# Vacuum ladder for a contact interaction and the lattice scattering length

## Statement

Two fermions of opposite spin and zero total momentum interact in an otherwise empty three-dimensional system through a momentum-independent bare coupling $g$. Write $\int_q=\int d^3q/(2\pi)^3$. Two models are treated:

- **Continuum:** $\varepsilon_q=\hbar^2q^2/2m$, with a cutoff $q<\Lambda$.
- **Simple cubic Hubbard model** with spacing $a$, hopping $t>0$ and on-site energy $U$: $\varepsilon_q=2t\sum_{i=1}^3(1-\cos q_ia)$ over the Brillouin zone, so that $m=\hbar^2/2ta^2$ at the band bottom and $g=Ua^3$.

The pair energy is $E=\hbar^2k^2/m$, and the scattering length is defined by $T(0)=4\pi\hbar^2a_s/m$. The ladder sum is

$$\frac1{T(E)}=\frac1g-\Pi(E),\qquad \Pi(E)=\int_q\frac1{E+i0-2\varepsilon_q}.\tag{1}$$

It gives

$$\frac{m}{4\pi\hbar^2a_s}=\frac1g+\int_q\frac1{2\varepsilon_q},\qquad T(E)\simeq\frac{4\pi\hbar^2a_s/m}{1+ika_s},\tag{2}$$

where the second relation keeps $1/T$ through first order in $k$. On the lattice,

$$a_s=a\,\frac{U/8\pi t}{1-U/U_c},\qquad U_c=−7.914\,t.\tag{3}$$

The scattering length saturates at $0.315\,a$ for $U\to+\infty$, and a pair is bound below the band for $U<U_c$.

## A wrong attempt

**This argument is wrong, and so is its answer.** Take the attractive lattice model with $U=-6\,t$.

**Step A.** The first rung gives $T=g$, so adopt $g=4\pi\hbar^2a_s/m$ at every order. On the lattice this means

$$a_s=\frac{aU}{8\pi t}=−0.239\,a\qquad\text{(wrong)}.$$

**Step B.** Each further rung at zero energy brings a factor $g\Pi(0)$. In the continuum,

$$\Pi(0)=-\frac{m}{2\pi^2\hbar^2}\int_0^\Lambda dq=-\frac{m\Lambda}{2\pi^2\hbar^2}.$$

**Step C.** Sum the rungs with the coupling of step A:

$$T(0)=\frac{4\pi\hbar^2a_s/m}{1+2a_s\Lambda/\pi}=\frac{4\pi\hbar^2a_s}{m}\left(1-\frac{2a_s\Lambda}{\pi}+\dots\right)\qquad\text{(wrong)}.$$

## The symptom

By definition $T(0)$ is fixed by $a_s$ and $m$, yet step C depends on the cutoff. At fixed $a_s$ its second-order term diverges linearly with $\Lambda$. Summation is no cure: for $a_s<0$ the sum passes through a pole at $\Lambda=\pi/2|a_s|$ and then tends to zero.

On the lattice $\Pi(0)$ is finite and equals that of a cutoff $\Lambda=4.99/a$, as derived below. The contradiction remains: the denominator in step C is 0.242, whereas the definition of $a_s$ requires 1.

## The faulty line

Step A is at fault. It equates the first term of the ladder with the whole sum. The scattering length already contains all repeated scatterings, so putting it on each rung counts them again.

## Mended derivation

**Ladder.** Because the interaction is independent of momentum, so is the solution of the Lippmann–Schwinger equation, which reduces to $T=g+g\Pi T$. Division by $gT$ gives (1). Setting $E=0$ gives the first relation in (2).

**Eliminating the bare coupling.** Subtract (1) at zero energy from (1) at energy $E$:

$$\frac1{T(E)}=\frac{m}{4\pi\hbar^2a_s}-\int_q\frac{E}{2\varepsilon_q\,(E+i0-2\varepsilon_q)}.$$

In the continuum, for $0<k<\Lambda$, the last integral is

$$\frac{m}{2\pi^2\hbar^2}\int_0^\Lambda\frac{k^2\,dq}{k^2-q^2+i0}=\frac{m}{4\pi\hbar^2}\left[\frac k\pi\ln\frac{\Lambda+k}{\Lambda-k}-ik\right].$$

The logarithmic term is of order $k^2/\Lambda$ and vanishes as $\Lambda\to\infty$ at fixed $a_s$. The divergence is gone, and the second relation in (2) follows. On the lattice, rescale $\mathbf q=k\mathbf x$ in the subtracted integral. As $k\to0$ the band becomes parabolic and the zone fills all space, which gives the same term linear in $k$.

**Lattice integral.** At zero energy,

$$\int_q\frac1{2\varepsilon_q}=\frac{W}{4ta^3},\qquad W=\int_{[-\pi,\pi]^3}\frac{d^3x}{(2\pi)^3}\,\frac1{3-\cos x_1-\cos x_2-\cos x_3}.$$

This is Watson's integral, with the known value

$$W=\frac{\sqrt6}{96\pi^3}\,\Gamma\!\left(\tfrac1{24}\right)\Gamma\!\left(\tfrac5{24}\right)\Gamma\!\left(\tfrac7{24}\right)\Gamma\!\left(\tfrac{11}{24}\right)=0.50546.$$

Comparison with step B gives the equivalent cutoff $\Lambda=\pi^2W/a$. Since $4\pi\hbar^2/m=8\pi ta^2$, the first relation in (2) becomes

$$\frac{a}{8\pi t\,a_s}=\frac1U+\frac W{4t}.$$

This is (3) with $U_c=-4t/W$. For $U\to+\infty$ it gives $a_s\to a/2\pi W$.

The plot below shows $a_s/a$ against $U/t$ for $U>U_c$, from the full ladder (3) and from step A, which is only its tangent at $U=0$. For repulsion the full result levels off towards 0.315, while step A grows without bound. For attraction it falls ever faster as $U$ approaches the pole at $U_c=-7.914\,t$, just left of the plotted range, and at the marked $U=-6\,t$ it is already 4.14 times the value of step A.

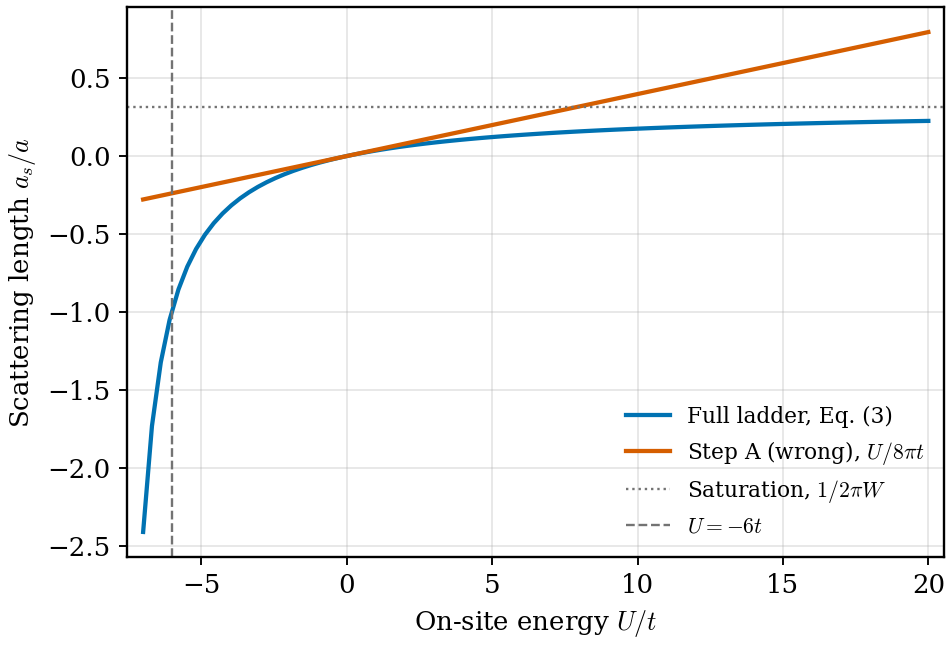

**Bound pair.** A bound state below the band is a pole of $T$ at $E<0$, where $1/g=\Pi(E)$. As $E$ falls from zero to $-\infty$, $\Pi(E)$ rises monotonically from $1/(U_ca^3)$ to zero. A solution with $E<0$ therefore exists precisely when $U<U_c$.

## Size of the error

At $U=-6\,t$ the ratio $r=U/U_c=0.758$ is below 1, so no pair is bound below the band. The zero-energy cross section for opposite spins is $\sigma=4\pi a_s^2$.

| Quantity | Step A (wrong) | Full ladder | Ladder / step A |
|---|---|---|---|
| $a_s/a$ | −0.239 | −0.987 | 4.14 |
| $\sigma/a^2$ | 0.716 | 12.2 | 17.1 |

Expanding (3) gives $a_s=(aU/8\pi t)\sum_{n\ge0}r^n$, so stopping after $N$ terms misses the fraction $r^N$ of the result. Step A keeps one term and misses 75.8 %. An error below 1 % takes 17 terms.

The same slip can be made in reverse, by using the correct $a_s$ to set the bare coupling. That amounts to an on-site energy $U'=8\pi t\,a_s/a=-24.8\,t$, which lies below $U_c$. The ladder then returns a scattering length of $0.462\,a$, of the wrong sign, and a bound pair below the band that the model at $U=-6\,t$ does not have.